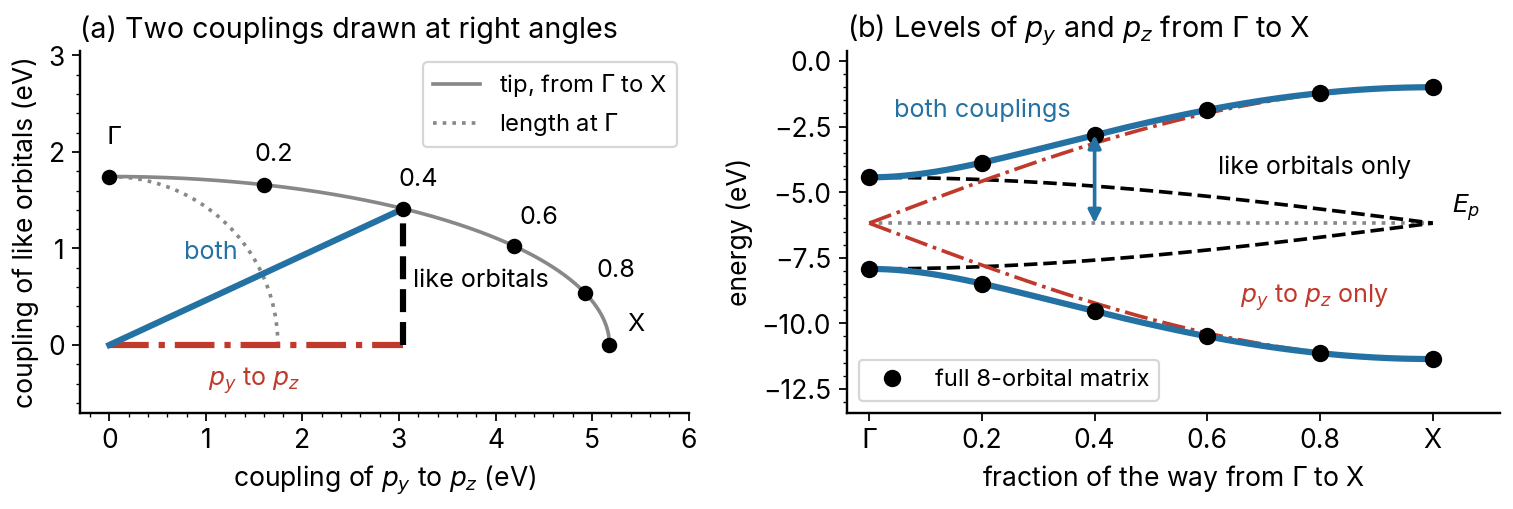

**Figure 1.** Coupling between the $p_y$ and $p_z$ orbitals of neighbouring atoms in a nearest-neighbour $sp^3$ tight-binding model of a diamond-type crystal. (a) Coupling strengths as perpendicular legs, shown at 0.4 of the way from Γ to X. The grey curve follows the tip of the blue line; the dotted arc keeps its Γ length. (b) Levels from each coupling alone and from both. Dots: full eight-orbital matrix; $E_p$: energy of an uncoupled $p$ orbital; arrow: upward shift at 0.4.

Along Γ–X, the coupling between like orbitals ($p_y$ to $p_y$, $p_z$ to $p_z$) is real, whereas that between $p_y$ and $p_z$ is imaginary. Their strengths therefore combine as the legs of a right triangle (Fig. 1a). At 0.4, legs of about 3.0 and 1.4 eV give $\sqrt{3.0^2+1.4^2}\approx3.3$ eV, which matches the arrow in Fig. 1b within reading accuracy. Where the upper dashed and dash-dotted curves cross, the legs are equal, and the blue level lies $\sqrt2$ times as far from $E_p$ as either curve.

The right angle also shapes the bands at Γ. The $p_y$–$p_z$ coupling alone gives straight lines meeting at a point, yet the blue bands start flat. In Fig. 1a the tip leaves Γ sideways, along the dotted arc, so a coupling linear in wavevector changes the length only quadratically. Farther out, the tip pulls away from the arc: the levels spread even as the like-orbital leg shrinks.

The end points reveal how the bonds contribute. With σ and π couplings $V_\sigma=3.03$ eV and $V_\pi=-0.86$ eV, the length is proportional to $V_\sigma+2V_\pi$ at Γ but to $V_\sigma-V_\pi$ at X. The two contributions oppose each other at Γ and reinforce each other at X, making the splitting $3.89/1.31\approx3.0$ times as large.